\section*{Set voltage under a ramp from set times at constant voltage}

\textbf{Conventions.} A trial starts at $t=0$ with the cell in its high-resistance state. The set event is the first transition to the low-resistance state. $V\ge 0$ is the magnitude of the applied voltage, $\ln$ is the natural logarithm, and $F$ is the probability that the set event has occurred. The parameters $\beta$, $m$, $t_0$, $V_0$ and the ramp rate $r$ are positive. At constant voltage the set times follow a Weibull law with slope $\beta$ and a power-law scale:
\begin{equation}
F(t;V)=1-\exp\!\left[-\left(\frac{t}{\tau(V)}\right)^{\beta}\right],\qquad
\tau(V)=t_0\left(\frac{V}{V_0}\right)^{-m}.
\label{cv}
\end{equation}
The power law is taken to hold at every voltage applied below.

\subsection*{Problem 1. Reading the constant-voltage law}
Define the Weibull coordinate $W=\ln[-\ln(1-F)]$. Find its slopes in $\ln t$ and in $\ln V$. Then find the distribution of the scaled set time $S=t_{\rm set}/\tau(V)$.

\textbf{Solution.} Equation \eqref{cv} gives
\begin{equation}
W=\beta\ln\frac{t}{\tau(V)}=\beta\ln\frac{t}{t_0}+\beta m\ln\frac{V}{V_0}.
\label{W}
\end{equation}
Hence
\begin{equation}
\frac{\partial W}{\partial\ln t}=\beta,\qquad
\frac{\partial W}{\partial\ln V}=\beta m .
\end{equation}
At $t=\tau(V)$ one has $W=0$, so $F=1-e^{-1}$; this fixes the meaning of the scale. For the scaled time,
\begin{equation}
P(S\le s)=F(s\,\tau(V);V)=1-e^{-s^{\beta}} .
\label{S}
\end{equation}
The voltage has dropped out. Changing $V$ stretches the time axis and leaves the distribution of $S$ unchanged.

\subsection*{Problem 2. Cumulative damage}
Let each trial carry a threshold $S$, drawn once from \eqref{S} and independent of the voltage history. Damage $s$ starts at zero and grows at the rate $1/\tau(V(t))$. The cell sets when $s$ reaches $S$. Find $F(t)$ for an arbitrary history $V(t)$. Apply it to a voltage $V_1$ held for a time $t_1$ and followed by $V_2$.

\textbf{Solution.} The damage is
\begin{equation}
s(t)=\int_0^t\frac{dt'}{\tau(V(t'))}.
\label{damage}
\end{equation}
It never decreases, so the cell has set by time $t$ if and only if $S\le s(t)$. With \eqref{S},
\begin{equation}
F(t)=1-\exp[-s(t)^{\beta}].
\label{general}
\end{equation}
For constant $V$, $s=t/\tau(V)$ and \eqref{cv} returns. For the two levels and $t>t_1$,
\begin{equation}
s=\frac{t_1}{\tau(V_1)}+\frac{t-t_1}{\tau(V_2)}
=\frac{t-t_1+t_1^*}{\tau(V_2)},\qquad
t_1^*=t_1\left(\frac{V_1}{V_2}\right)^m .
\end{equation}
The first level acts as a time $t_1^*$ already spent at $V_2$. Among cells still unset at damage $s_1$, the fraction that sets before damage $s_2$ is
\begin{equation}
\frac{e^{-s_1^\beta}-e^{-s_2^\beta}}{e^{-s_1^\beta}}
=1-\exp(s_1^\beta-s_2^\beta).
\end{equation}

\subsection*{Problem 3. Damage collected by a linear ramp}
Let $V=rt$. Find the damage when the ramp reaches $V$. Find the time $t_h$ at constant $V$ that does the same damage, and the voltage at which half of the damage has been collected.

\textbf{Solution.} Put $dt'=dV'/r$ in \eqref{damage}:
\begin{equation}
s(V)=\frac{1}{r\,t_0V_0^m}\int_0^V V'^m\,dV'
=\frac{V^{m+1}}{(m+1)\,r\,t_0V_0^m}.
\label{ramp}
\end{equation}
Setting $t_h/\tau(V)=s(V)$ gives
\begin{equation}
t_h=\frac{V}{(m+1)r}.
\label{hold}
\end{equation}
The ramp lasts $V/r$, so its effect equals that of a hold at the end voltage for the fraction $1/(m+1)$ of its duration.

For $0<a<1$, $s(aV)/s(V)=a^{m+1}$. Half of the damage is present at
\begin{equation}
aV=2^{-1/(m+1)}V .
\label{half}
\end{equation}

\subsection*{Problem 4. The set-voltage distribution}
Show that the set voltage under the ramp is Weibull distributed. Find its slope $k$, its scale $V_{63}$ and its quantiles. Relate the voltage quantiles to the time quantiles at constant voltage.

\textbf{Solution.} Insert \eqref{ramp} in \eqref{general}:
\begin{equation}
F(V)=1-\exp\!\left[-\left(\frac{V}{V_{63}}\right)^{k}\right],\qquad
k=\beta(m+1),
\label{result}
\end{equation}
\begin{equation}
V_{63}=\left[(m+1)\,r\,t_0V_0^m\right]^{1/(m+1)}
=V_0\left[\frac{(m+1)\,r\,t_0}{V_0}\right]^{1/(m+1)} .
\label{scale}
\end{equation}
The bracket in the first form has the dimension of voltage to the power $m+1$, so $V_{63}$ is a voltage. The two parts of $k=\beta m+\beta$ follow from \eqref{W} with $t=t_h$: the voltage dependence of $\tau$ contributes $\beta m$, and the growth $t_h\propto V$ contributes $\beta$.

Solving $F=p$ gives
\begin{equation}
V_p=V_{63}\,[-\ln(1-p)]^{1/k},\qquad
t_p=\tau(V)\,[-\ln(1-p)]^{1/\beta}.
\label{quant}
\end{equation}
For two probabilities $p$ and $q$,
\begin{equation}
\frac{V_p}{V_q}=\left(\frac{t_p}{t_q}\right)^{1/(m+1)} .
\label{compress}
\end{equation}
A ratio of set times is compressed to its $(m+1)$th root in set voltage.

\subsection*{Problem 5. What the damage premise contributes}
Replace the damage premise by another that agrees with \eqref{cv} at constant voltage: the hazard at time $t$ is the constant-voltage hazard for the present voltage and the full elapsed time $t$. Find the slope and scale under the ramp.

\textbf{Solution.} The hazard is $h=-d\ln(1-F)/dt$. From \eqref{cv},
\begin{equation}
h(t,V)=\frac{\beta t^{\beta-1}}{\tau(V)^\beta}.
\end{equation}
With $V=rt$,
\begin{align}
-\ln(1-F)&=\frac{\beta}{t_0^\beta}\left(\frac{r}{V_0}\right)^{m\beta}
\int_0^{V/r}t'^{\,\beta(m+1)-1}\,dt'\notag\\
&=\frac{1}{m+1}\left[\frac{V^{m+1}}{r\,t_0V_0^m}\right]^\beta .
\end{align}
The slope is again $\beta(m+1)$. The scale becomes
\begin{equation}
V_{63}^{\rm clock}=\left[(m+1)^{1/\beta}r\,t_0V_0^m\right]^{1/(m+1)}
=V_{63}\,(m+1)^{(1/\beta-1)/(m+1)} .
\label{clock}
\end{equation}
The slope therefore cannot distinguish the two premises. The scale can when $\beta\ne1$. For $\beta<1$ the clock premise puts the scale higher, for $\beta>1$ lower.

\subsection*{Problem 6. A staircase in place of the ramp}
Return to cumulative damage. The voltage now takes the values $j\,\Delta V$, $j=1,\dots,N$, each for a time $\Delta V/r$. Find the voltage $V_{\rm eq}$ at which a linear ramp of rate $r$ has done the same damage, and bound its distance from the last level $V_N=N\Delta V$.

\textbf{Solution.} The staircase collects
\begin{equation}
s_N=\frac{\Delta V}{r\,t_0}\sum_{j=1}^N\left(\frac{j\Delta V}{V_0}\right)^m .
\end{equation}
Equating this to \eqref{ramp} at $V_{\rm eq}$ gives
\begin{equation}
V_{\rm eq}=V_N\left[\frac{m+1}{N}\sum_{j=1}^N
\left(\frac{j}{N}\right)^m\right]^{1/(m+1)} .
\label{stair}
\end{equation}
Since $x^m$ increases with $x$,
\begin{equation}
\int_0^N x^m\,dx<\sum_{j=1}^N j^m<\int_1^{N+1}x^m\,dx
<\frac{(N+1)^{m+1}}{m+1}.
\end{equation}
Multiplication by $(m+1)\Delta V^{m+1}$ and the $(m+1)$th root give
\begin{equation}
V_N<V_{\rm eq}<V_N+\Delta V .
\label{bound}
\end{equation}
The set fraction at the end of level $N$ is $F(V_{\rm eq})$ from \eqref{result}. The staircase thus runs ahead of the ramp by less than one step, whatever the value of $m$.

\subsection*{Problem 7. Moments and inversion}
Find the mean and standard deviation of the set voltage. Then recover $m$, $\beta$ and $\tau(V)$ from ramps at two rates $r_a\ne r_b$.

\textbf{Solution.} Substitute $y=(V/V_{63})^k$. Its density is $e^{-y}$, so for $n=1,2$
\begin{equation}
\langle V^n\rangle=V_{63}^n\int_0^\infty y^{n/k}e^{-y}\,dy
=V_{63}^n\,\Gamma\!\left(1+\frac nk\right).
\end{equation}
Therefore
\begin{equation}
\langle V\rangle=V_{63}\Gamma\!\left(1+\frac1k\right),\quad
\sigma_V=V_{63}\sqrt{\Gamma\!\left(1+\frac2k\right)
-\Gamma\!\left(1+\frac1k\right)^2}.
\label{moments}
\end{equation}
The ratio $\sigma_V/\langle V\rangle$ depends on $k$ and not on $r$.

From \eqref{scale}, $V_{63}\propto r^{1/(m+1)}$. Two scales $V_a$ and $V_b$ give
\begin{equation}
m=\frac{\ln(r_b/r_a)}{\ln(V_b/V_a)}-1,\qquad
\beta=\frac{k}{m+1}.
\label{invert}
\end{equation}
Solving \eqref{scale} for $t_0V_0^m$ yields
\begin{equation}
\tau(V)=\frac{t_0V_0^m}{V^m}
=\frac{V_{63}}{(m+1)r}\left(\frac{V_{63}}{V}\right)^m .
\label{tau}
\end{equation}
Ramp data thus determine the constant-voltage law; separate values of $t_0$ and $V_0$ are not needed.

\subsection*{Problem 8. Unipolar set of a model NiO cell}
A model NiO cell with unipolar set has the given time exponent $m=$ 30. Assumed parameters are $\beta=$ 0.8, $t_0=$ 1 ms and $V_0=$ 1.5 V. All results below belong to this model.

(a) Find the set-voltage distribution at $r=$ 1 V/s and the scales at 0.1 and 100 V/s.
(b) Compare the spreads in time and voltage.
(c) Find the scale under the clock premise.
(d) Replace the ramp by steps of 10 mV and evaluate the end of level 130.
(e) Find the read voltage that sets a fraction 0.0001 of cells in a total read time of 1000 s, and the ramp end voltage that leaves the same fraction unset.

\textbf{Solution.} (a) Equation \eqref{result} gives $k=$ 24.8. At 1 V/s, \eqref{scale} gives $V_{63}=$ 1.324 V. The mean is 1.295 V and the standard deviation 65.1 mV, or 5.03 \% of the mean. With \eqref{quant} for $p=$ 0.05 and $p=$ 0.95:

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ (V/s) & $V_{63}$ (V) & lower quantile (V) & upper quantile (V)\\
\hline
0.1 & 1.229 & 1.090 & 1.284\\
1 & 1.324 & 1.174 & 1.383\\
100 & 1.536 & 1.362 & 1.605\\
\hline
\end{tabular}
\end{center}

Each tenfold increase of $r$ multiplies every quantile by $10^{1/(m+1)}=$ 1.077. By \eqref{hold}, the ramp to $V_{63}$ at 1 V/s is equivalent to a hold there for 42.7 ms. By \eqref{half}, half of its damage falls in the last 2.21 \% of the voltage range.

The set probability rises steeply with voltage, and the rise moves to higher voltage as the ramp gets faster; each curve crosses the level $1-e^{-1}$ at its own $V_{63}$. Plotted is $F(V)$ from \eqref{result} for ramp rates of 0.1, 1 and 100 V/s, with $m=$ 30, $\beta=$ 0.8, $t_0=$ 1 ms and $V_0=$ 1.5 V held fixed.

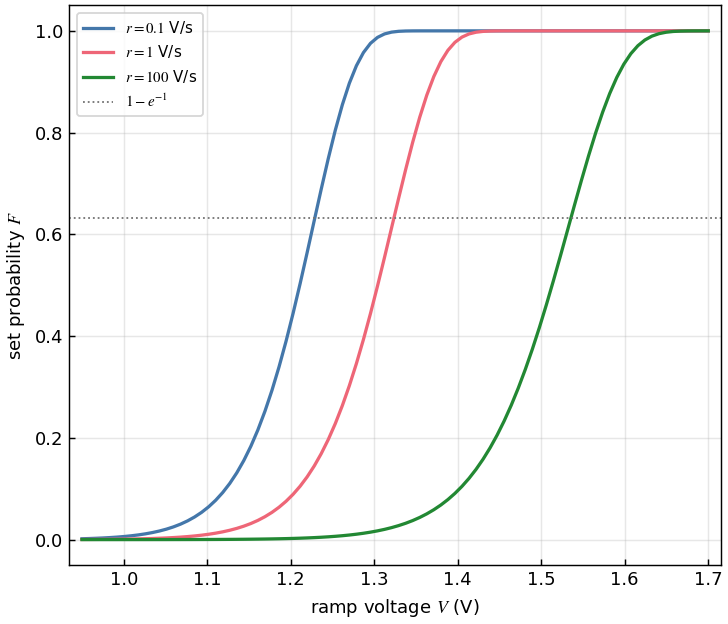

(b) At constant voltage the upper and lower time quantiles differ by a factor 161. Under the ramp, \eqref{compress} reduces this to a factor 1.178 in voltage.

(c) Equation \eqref{clock} gives 1.361 V at 1 V/s, which lies 37.2 mV above the cumulative-damage scale. The slope $k$ is the same.

(d) Keep $r=$ 1 V/s, so each level lasts 10 ms. The last level is $V_N=$ 1.30 V. Equation \eqref{stair} puts $V_{\rm eq}$ above it by 4.90 mV, within the bound \eqref{bound}. The set fraction is 0.505 at the end of this level, against 0.473 for the linear ramp at $V_N$.

(e) Let the reads use one voltage $V_r$, with damage retained between them. Since $1/\tau(0)=0$, intervals at zero voltage add no damage, and the total read time $t_r$ counts as one hold. The condition $[t_r/\tau(V_r)]^\beta=-\ln(1-p)$ and \eqref{tau} give
\begin{equation}
V_r=V_{63}\left\{\frac{V_{63}}{(m+1)\,r\,t_r}
\left[-\ln(1-p)\right]^{1/\beta}\right\}^{1/m}.
\label{read}
\end{equation}
For $p=$ 0.0001 and the scale at 1 V/s this is $V_r=$ 0.645 V.

A fresh ramp leaves the fraction $p$ unset when $\exp[-(V_e/V_{63})^k]=p$, so
\begin{equation}
V_e=V_{63}\,(-\ln p)^{1/k}.
\end{equation}
At 1 V/s this gives $V_e=$ 1.45 V. In the model, the two requirements are met together by reading at or below $V_r$ and ramping to at least $V_e$; the ratio of these limits is $V_e/V_r=$ 2.24.